# How does a large die's yield respond when clustering changes?

A model processor covers 4 whole, equal blocks of a wafer. It has an assumed mean of $m=$ 1 fatal defects per die, and the defect density within each block follows a gamma distribution with assumed shape $\alpha=$ 0.8. What happens to the yield if

1. the process becomes cleaner,
2. the blocks become smaller,
3. the density varies more strongly from block to block,
4. the blocks under a die stop being independent,
5. the die area doubles?

Each change starts from the original setting. For each one, predict the sign and size before evaluating the new yield.

## The result to reason with

The premises are:

- Within a block the defect density is constant. Given the densities, fatal defects fall independently, so their counts are Poisson distributed.
- Densities in different blocks are independent and share one gamma distribution with shape $\alpha$.
- The die covers $B$ whole blocks of equal area, and it works if it has no fatal defect.

Let $\lambda$ be the expected number of fatal defects in one block at its actual density. It is gamma distributed with shape $\alpha$, mean $m/B$ and therefore scale $\theta=m/(B\alpha)$. The probability that the block has no fatal defect is the average of $e^{-\lambda}$:

$$
y=\int_0^\infty e^{-\lambda}\,\frac{\lambda^{\alpha-1}e^{-\lambda/\theta}}{\Gamma(\alpha)\,\theta^\alpha}\,d\lambda=(1+\theta)^{-\alpha}.
$$

Independence between blocks makes the die yield the product of $B$ such factors:

$$
Y=y^B=\left(1+\frac{m}{B\alpha}\right)^{-B\alpha}.
$$

A die lying inside a single block with shape $a$ would have yield $(1+m/a)^{-a}$. In this convention $a$ is the clustering parameter, and a smaller $a$ means stronger clustering. The die covering $B$ blocks therefore has the effective clustering parameter

$$
a=B\alpha .
$$

For the original setting, $a=$ 3.20 and $Y=$ 0.419.

## Two slopes for quick predictions

Start from $\ln Y=-a\ln(1+m/a)$. At fixed $a$,

$$
\frac{\partial \ln Y}{\partial m}=-\frac{1}{1+m/a}.
$$

More defects lower the yield, but the logarithmic loss per added mean defect is less than 1.

At fixed $m$, define the clustering sensitivity

$$
S=-\frac{\partial\ln Y}{\partial\ln a}
=a\ln\left(1+\frac{m}{a}\right)-\frac{m}{1+m/a}.
$$

It is positive, because for $x=m/a>0$

$$
\ln(1+x)=\int_0^x\frac{dt}{1+t}>\frac{x}{1+x}.
$$

Thus a smaller $a$ raises the yield when the mean defect count stays fixed. In the original setting $S=$ 0.108. If $S$ is held at this value, dividing $a$ by a factor $r$ multiplies the yield by $r^S$. This is a first-order estimate in $\ln r$.

## Change 1: a cleaner process

*The mean falls from 1 to 0.8 fatal defects per die, with $B$ and $\alpha$ fixed.*

**Reasoning.** Fewer expected defects raise the yield. The size can be bracketed. The magnitude of the first slope is $1/(1+m/a)$, which grows as $m$ falls but stays below 1. Using its starting value throughout gives a lower bound on the gain, a factor of 1.16. Using 1 gives an upper bound, a factor of 1.22.

**Calculation.** The new yield is

$$
Y=\left(1+\frac{m_{\rm new}}{B\alpha}\right)^{-B\alpha},
$$

which equals 0.490. The gain is a factor of 1.17, inside the bracket.

## Change 2: smaller blocks

*The die now covers 16 blocks instead of 4, with $m$ and $\alpha$ fixed.*

**Reasoning.** The die averages over more independent densities. Its effective parameter $a$ rises, so its yield falls. The fall has a floor: as $a\to\infty$ at fixed $m$,

$$
\left(1+\frac{m}{a}\right)^{-a}\to e^{-m}.
$$

This is the Poisson yield, here 0.368. However small the blocks become, the yield loss is less than 0.051.

**Calculation.** With $a=$ 12.8, the yield is 0.382. The loss is 0.037, which is 73% of the largest loss that this change could cause.

## Change 3: stronger variation between blocks

*The shape $\alpha$ falls from 0.8 to 0.4, with $B$ and $m$ fixed.*

**Reasoning.** The relative standard deviation of a gamma distribution is $1/\sqrt{\alpha}$, so the densities now spread more widely about the same mean. The effective parameter is halved, and the yield rises. The sensitivity estimate for the gain is $2^S$, or a factor of 1.08.

**Calculation.** With $a=$ 1.60, the yield is 0.460, a gain by a factor of 1.10.

At fixed $m$, the formula contains $B$ and $\alpha$ through their product alone. Keeping the original $\alpha$ and doubling the block area, so that the die covers 2 blocks, would therefore give the same yield. A die-level yield at one die size cannot distinguish these two causes.

## Change 4: the blocks lose their independence

*All 4 blocks under a die now share one random density. The mean $m$ and the shape $\alpha$ stay fixed.*

**Reasoning.** Write $u=e^{-\lambda}$ for the chance that one block is free of fatal defects at its actual density. Independent blocks give the die yield $(\mathrm E[u])^4$. A shared density gives $\mathrm E[u^4]$. Since $u^4$ is convex for $u>0$ and $u$ is random, Jensen's inequality gives

$$
\mathrm E[u^4]>(\mathrm E[u])^4 .
$$

The yield rises: bad blocks now occur together on the same dies. The total expectation $4\lambda$ is gamma distributed with shape $\alpha$ and mean $m$, so $a$ drops from $4\alpha$ to $\alpha$. The sensitivity estimate for the gain is $4^S$, or a factor of 1.16.

**Calculation.** The result with one effective block is

$$
Y=\left(1+\frac{m}{\alpha}\right)^{-\alpha},
$$

which equals 0.523. The gain is a factor of 1.25. The estimate has the right sign but is too low for this fourfold change in $a$.

How far from the original setting does the sensitivity estimate remain useful? The plot shows the yield against $a$ at a fixed mean of $m=$ 1, together with the estimate that holds $S$ at its value for $a=$ 3.20. The two curves touch there and separate in both directions, with the estimate always on the low side; at large $a$ it even drops below the Poisson yield, which the full result only approaches from above.

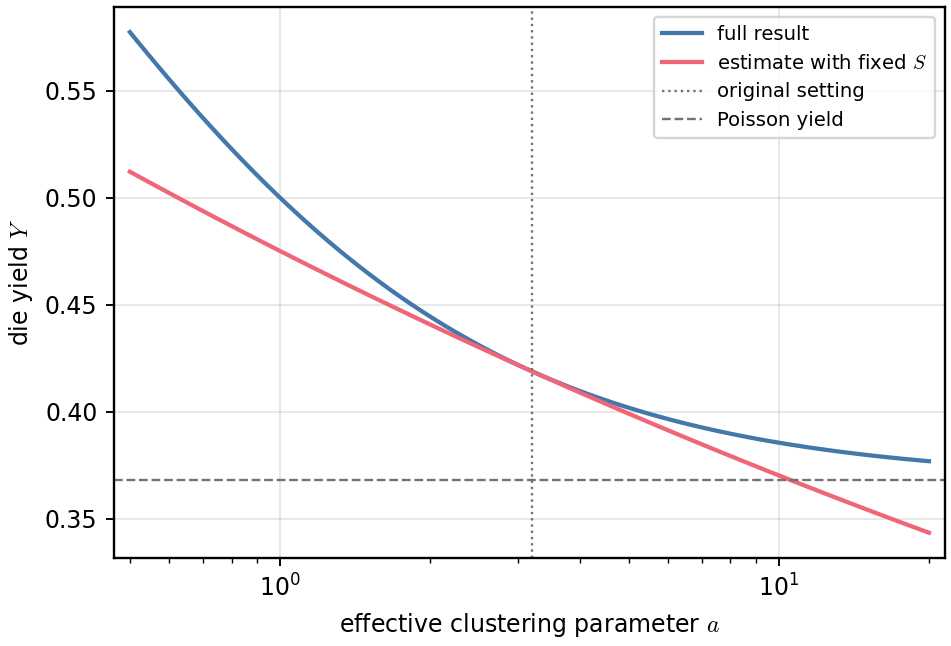

## Change 5: a die of twice the area

*The process and block size stay fixed, and the larger die covers 8 whole blocks.*

**Reasoning.** Doubling the area doubles both $m$ and $B$. The mean per block, $m/B$, does not change. The new die consists of two independent halves, each statistically identical to the original die. Both must work, so the yield falls to the square of its original value:

$$
Y_{\rm double}=Y^2.
$$

**Calculation.** The new mean is 2, the effective parameter is 6.40, and the yield is 0.175.

Keeping the original die's $a=$ 3.20 while doubling $m$ would instead predict 0.211. That prediction is too high because it omits the averaging over the added blocks. When die area changes by whole blocks, $\alpha$ belongs to the block and stays fixed, while $a=B\alpha$ belongs to the die and scales with its area.

## Responses compared

| Change | Mean $m$ | Effective $a$ | Yield | Direction |
|---|---:|---:|---:|---|
| Original setting | 1 | 3.20 | 0.419 | – |
| Cleaner process | 0.8 | 3.20 | 0.490 | Up |
| Smaller blocks | 1 | 12.8 | 0.382 | Down |
| Stronger variation | 1 | 1.60 | 0.460 | Up |
| Shared density | 1 | 0.8 | 0.523 | Up |
| Doubled die area | 2 | 6.40 | 0.175 | Down |

To predict a response, first ask whether the change alters the mean number of fatal defects, the number of independent blocks, or the shape of the block distribution. Then update $m$ and $a=B\alpha$ together.